# State of charge in two uneven parallel groups

In a simulated lithium-ion pack, two separate groups of six parallel cells each deliver a constant 30 A. One group contains a cell that starts at a lower state of charge $z$; the other contains an aged cell with reduced capacity. The remaining five cells in each group have 5 Ah and start at $z=0.90$. All cells have a resistance of 25 mΩ, except the aged one with 50 mΩ. The curves neglect the connecting strips; the black points include them.

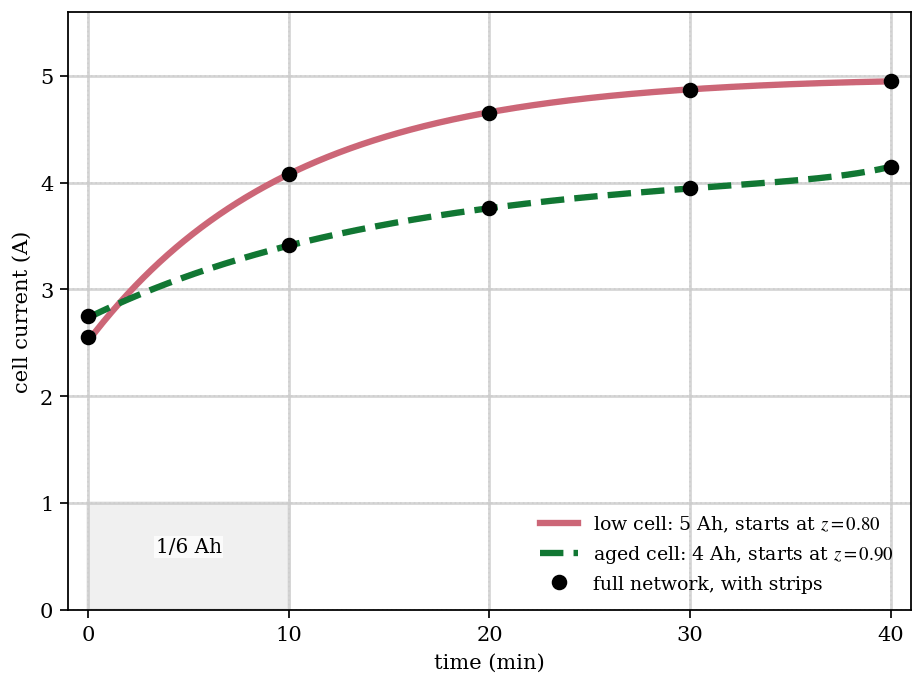

## Exercise

For each group, estimate the difference in $z$ at 40 min between the odd cell and the average of its five neighbours. Use the currents at the right edge to explain the results.

## Solution

The area under a curve is the charge delivered. Counting shaded-rectangle units column by column gives:

- low cell: $3.4+4.4+4.8+4.9=17.5$ units, or 2.92 Ah
- aged cell: $3.1+3.6+3.9+4.0=14.6$ units, or 2.43 Ah

Each group delivers $30\times\tfrac{40}{60}=20$ Ah, so the neighbours' charge follows by subtraction.

**Low cell's group**

$$z_{\rm low}=0.80-\frac{2.92}{5}\approx0.22,\qquad z_{\rm nb}=0.90-\frac{20-2.92}{5\times5}\approx0.22$$

**Aged cell's group**

$$z_{\rm aged}=0.90-\frac{2.43}{4}\approx0.29,\qquad z_{\rm nb}=0.90-\frac{20-2.43}{5\times5}\approx0.20$$

The initial difference of 0.10 has closed to within the reading error of about 0.01. The group that started level has opened a gap of about 0.09.

At the right edge, the solid curve has nearly reached an equal share of the load. With equal resistances, equal currents require equal emfs, and hence equal $z$.

The dashed curve ends near 4.15 A, leaving 5.17 A for each neighbour. Since all six cells share one terminal voltage, the aged cell's emf must be higher by

$$4.15\times0.050-5.17\times0.025\approx0.08\ \text{V}.$$

Its higher state of charge supplies this excess. Under load, parallel connection equalizes terminal voltage; it equalizes $z$ only if the ohmic drops also match.